\section*{Thin-insulator Robin condition: limits, scaling and lateral error}

\subsection*{Statement}

A plane interface $z=0$ separates silicon ($z<0$) from a charge-free insulator ($0<z<t$) of uniform permittivity $\varepsilon_i$. An equipotential gate lies at $z=t$. The normal $\nu$ points along $+z$, into the insulator. Without interface charge, the insulator is replaced by
\begin{equation}
\varepsilon_s\,\frac{\partial\psi}{\partial\nu}=\frac{\varepsilon_i}{t}\,(V_G-\psi)\qquad (z=0).
\label{robin}
\end{equation}
With $\psi=(\Phi_0-E_{vac})/q$, where $\Phi_0$ is a fixed reference energy and $E_{vac}$ the local vacuum level, continuous at both insulator faces, the gate value is $V_G=V_{app}-(\Phi_M-\Phi_0)/q$. Here $\Phi_M$ is the gate work function and $V_{app}$ the applied voltage.

For a surface potential component $\psi_k\cos kx$, let $Y$ be the normal displacement entering the insulator per unit $\psi_k$. With $\kappa=kt$, the exact value and the value from (\ref{robin}) are
\begin{equation}
Y=\varepsilon_i k\coth\kappa ,\qquad C=\frac{\varepsilon_i}{t}.
\label{Y}
\end{equation}
Relative errors are Robin value minus exact value, divided by exact value. Thus
\begin{equation}
\delta_Y=\frac{\tanh\kappa}{\kappa}-1=-\frac{\kappa^2}{3}+\frac{2\kappa^4}{15}+O(\kappa^6),
\qquad |\delta_Y|\le\frac{\kappa^2}{3}.
\label{dY}
\end{equation}
The coefficient $1/3$ belongs to the response to surface potential at fixed gate potential. If instead $V_G$ varies as $V_k\cos kx$ at fixed surface potential, the error of the transmitted displacement is
\begin{equation}
\delta_V=\frac{\sinh\kappa}{\kappa}-1=\frac{\kappa^2}{6}+O(\kappa^4).
\label{dV}
\end{equation}

Let an interface charge $\sigma_k\cos kx$ act on silicon with screening length $\lambda$. Then $\sigma$ is added to the right side of (\ref{robin}), and the error of the resulting surface potential is
\begin{equation}
\eta=\frac{\kappa\coth\kappa-1}{1+m},\qquad m=r\sqrt{\kappa^2+\tau^2},\quad r=\frac{\varepsilon_s}{\varepsilon_i},\quad \tau=\frac{t}{\lambda}.
\label{eta}
\end{equation}

\subsection*{Dimensional analysis}

The quantities $Y,\varepsilon_i,k,t$ contain two independent dimensions, permittivity and length. Two groups remain, so $Yt/\varepsilon_i$ is a function of $kt$ alone. The error $\eta$ depends on $k,t,\lambda,\varepsilon_s,\varepsilon_i$, which form the three groups $\kappa,r,\tau$.

\subsection*{Regimes of each parameter}

Write $f=\kappa\coth\kappa-1$ and $p=\sqrt{k^2+\lambda^{-2}}$, so that $m=rpt$. In each limit the other parameters are held fixed.

\textbf{Wavenumber.} For $k\to0$ at finite $\lambda$,
\begin{equation}
\eta=\frac{\kappa^2}{3(1+r\tau)}\left[1-\frac{\kappa^2}{15}-\frac{r\kappa^2}{2\tau(1+r\tau)}+O(\kappa^4)\right].
\label{smallk}
\end{equation}
For $k\to\infty$,
\begin{equation}
\eta=\frac1r\left[1-\frac1\kappa\left(1+\frac1r\right)+O(\kappa^{-2})\right],\qquad
\delta_Y\simeq-1+\frac1\kappa .
\label{largek}
\end{equation}

\textbf{Thickness.} For $t\to0$ and $t\to\infty$ respectively,
\begin{equation}
\eta=\frac{k^2t^2}{3}\left[1-rpt+O(t^2)\right],
\label{smallt}
\end{equation}
\begin{equation}
\eta=\frac{k}{rp}\left[1-\frac1{kt}-\frac1{rpt}+O(t^{-2})\right].
\label{larget}
\end{equation}

\textbf{Screening length.} For $\lambda\to0$ and $\lambda\to\infty$ respectively,
\begin{equation}
\eta=\frac{f}{r\tau}\left[1-\frac1{r\tau}+O(\tau^{-2})\right],
\label{smalll}
\end{equation}
\begin{equation}
\eta=\frac{f}{1+r\kappa}\left[1-\frac{r\tau^2}{2\kappa(1+r\kappa)}+O(\tau^4)\right].
\label{largel}
\end{equation}

\textbf{Permittivities.} The ratio $r$ enters through $m$. For small $r$, $\eta=f(1-m+\cdots)$. For large $r$, $\eta=(f/m)(1-1/m+\cdots)$.

\textbf{Crossovers.} The two asymptotes of $Y$, $\varepsilon_i/t$ and $\varepsilon_i k$, meet at $kt=1$, that is, at a period $\Lambda=2\pi/k=2\pi t$. The two forms in $r$ cross over at $m=1$, where silicon and the Robin insulator contribute equally to the total response. For $k\to0$ this gives $\lambda=\varepsilon_s t/\varepsilon_i$. The two terms in $p^2$ are equal at $\lambda=1/k$.

\subsection*{Proof}

In the insulator, Laplace's equation gives $u''=k^2u$ for the amplitude $u(z)$. With $u(0)=\psi_k$ and $u(t)=V_k$,
\begin{equation}
u(z)=\frac{\psi_k\sinh k(t-z)+V_k\sinh kz}{\sinh kt}.
\label{field}
\end{equation}
Its slope at the interface is
\begin{equation}
u'(0)=-k\,\psi_k\coth\kappa+\frac{k\,V_k}{\sinh\kappa}.
\label{slope}
\end{equation}
As $k\to0$ the slope becomes $(V_k-\psi_k)/t$. Continuity of normal displacement then yields (\ref{robin}). The first term of (\ref{slope}), multiplied by $-\varepsilon_i$, is $Y\psi_k$. The second gives the transfer factor $\varepsilon_i k/\sinh\kappa$, and division of $C$ by it proves (\ref{dV}).

The series in (\ref{dY}) is that of $\tanh\kappa$. For the bound, $\tanh\kappa\le\kappa$ implies $(\tanh\kappa)'=1-\tanh^2\kappa\ge1-\kappa^2$. Integration gives $\tanh\kappa\ge\kappa-\kappa^3/3$.

For (\ref{eta}), take uniform n-type silicon at flat band, with electrons of density $n_0$ as the mobile carriers, Boltzmann statistics, a constant Fermi level and $|\psi_k|\ll k_BT/q$. The linearised Poisson equation is $\nabla^2\psi=\psi/\lambda^2$, with $\lambda^2=\varepsilon_s k_BT/(q^2n_0)$. Its solution decaying into silicon is $\psi_k e^{pz}\cos kx$. The displacement jump $\varepsilon_s\psi'(0^-)-\varepsilon_i\psi'(0^+)=\sigma$ gives
\begin{equation}
\psi_k=\frac{\sigma_k}{\varepsilon_s p+Y},\qquad
\psi_k^{R}=\frac{\sigma_k}{\varepsilon_s p+C}.
\label{coupled}
\end{equation}
Hence $\eta=\psi_k^R/\psi_k-1=(Y-C)/(\varepsilon_s p+C)$. Division by $C$ gives (\ref{eta}).

The limits follow from $f=\kappa^2/3-\kappa^4/45+\cdots$ at small $\kappa$ and $f=\kappa-1+O(\kappa e^{-2\kappa})$ at large $\kappa$. The square root is expanded as $\tau+\kappa^2/(2\tau)$ for $\kappa\ll\tau$ and as $\kappa+\tau^2/(2\kappa)$ for $\tau\ll\kappa$. Expanding $1/(1+m)$ completes each formula.

\subsection*{Numbers for a thin oxide on silicon}

The model oxide has $t=2$\,nm and an assumed relative permittivity of 3.9. Silicon has a static relative permittivity of 11.7 at 300\,K (compiled value, Ioffe Institute). The screening length is assumed to be 5\,nm. A lateral length of 20\,nm can mean the period $\Lambda$ or the reciprocal wavenumber $1/k$; the two meanings give different errors.

\begin{center}
\begin{tabular}{lcc}
Quantity & $\Lambda=20$\,nm & $1/k=20$\,nm\\
\hline
$\kappa$ & 0.628 & 0.100\\
$-\delta_Y$ (\%) & 11.4 & 0.332\\
$\kappa^2/3$ (\%) & 13.2 & 0.333\\
$\delta_V$ (\%) & 6.71 & 0.167\\
$\eta$ (\%) & 3.97 & 0.149\\
leading term of (\ref{smallk}) (\%) & 5.98 & 0.152
\end{tabular}
\end{center}

The crossover period $2\pi t$ is 12.6\,nm, so both columns lie on the thin side, $\kappa<1$. For the period reading, $m=2.23$: silicon supplies the larger part of the total response, and $\eta$ is smaller than $|\delta_Y|$. The long-wave crossover $\lambda=\varepsilon_s t/\varepsilon_i$ is at 6\,nm, and $\lambda=1/k$ is at 3.18\,nm for the period reading.

Since $\tanh\kappa$ is concave for $\kappa>0$, $|\delta_Y|$ increases with $\kappa$. A tolerance of 1\,\% on $|\delta_Y|$ therefore requires $\Lambda\ge72.1$\,nm at this thickness. The bound in (\ref{dY}) supplies the sufficient condition $\Lambda\ge2\pi t/\sqrt{3\epsilon}$ for tolerance $\epsilon$, here 72.6\,nm.

Both errors fall as the period grows, with $\eta$ below $|\delta_Y|$ throughout, while the bound $\kappa^2/3$ is close to $|\delta_Y|$ at long periods and far above it at short ones. The curves show the magnitudes of the relative errors against $\Lambda$ for $t=2$\,nm, $\lambda=5$\,nm and relative permittivities of 3.9 for the oxide and 11.7 for silicon. The horizontal line marks the tolerance of 1\,\%, and the vertical line the crossover period $2\pi t$.

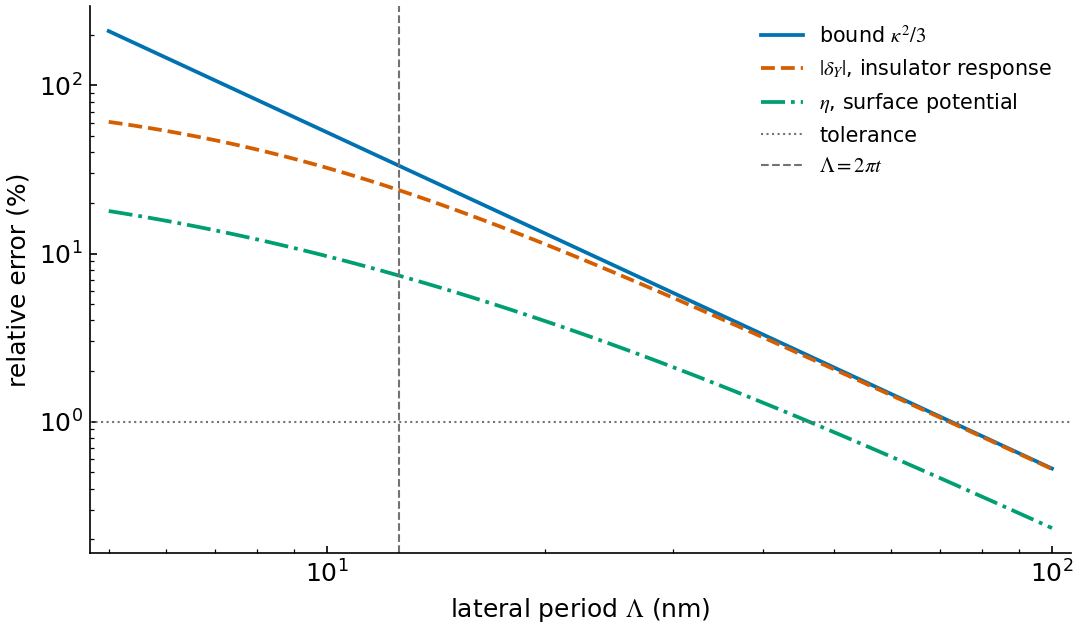

\subsection*{Leading correction to the boundary condition}

For uniform $V_G$ and no interface charge, the term in $\kappa^2$ is restored by
\begin{equation}
\varepsilon_s\frac{\partial\psi}{\partial\nu}
=\varepsilon_i\left[\frac{V_G-\psi}{t}+\frac t3\frac{\partial^2\psi}{\partial x^2}\right].
\label{second}
\end{equation}
For $\cos kx$ the derivative supplies $-k^2$, so the response becomes $C(1+\kappa^2/3)$. Its relative error is
\begin{equation}
\left(1+\frac{\kappa^2}{3}\right)\frac{\tanh\kappa}{\kappa}-1
=\frac{\kappa^4}{45}+O(\kappa^6).
\label{residual}
\end{equation}
At the period of 20\,nm, the left side equals 0.296\,\%, compared with the magnitude 11.4\,\% for (\ref{robin}).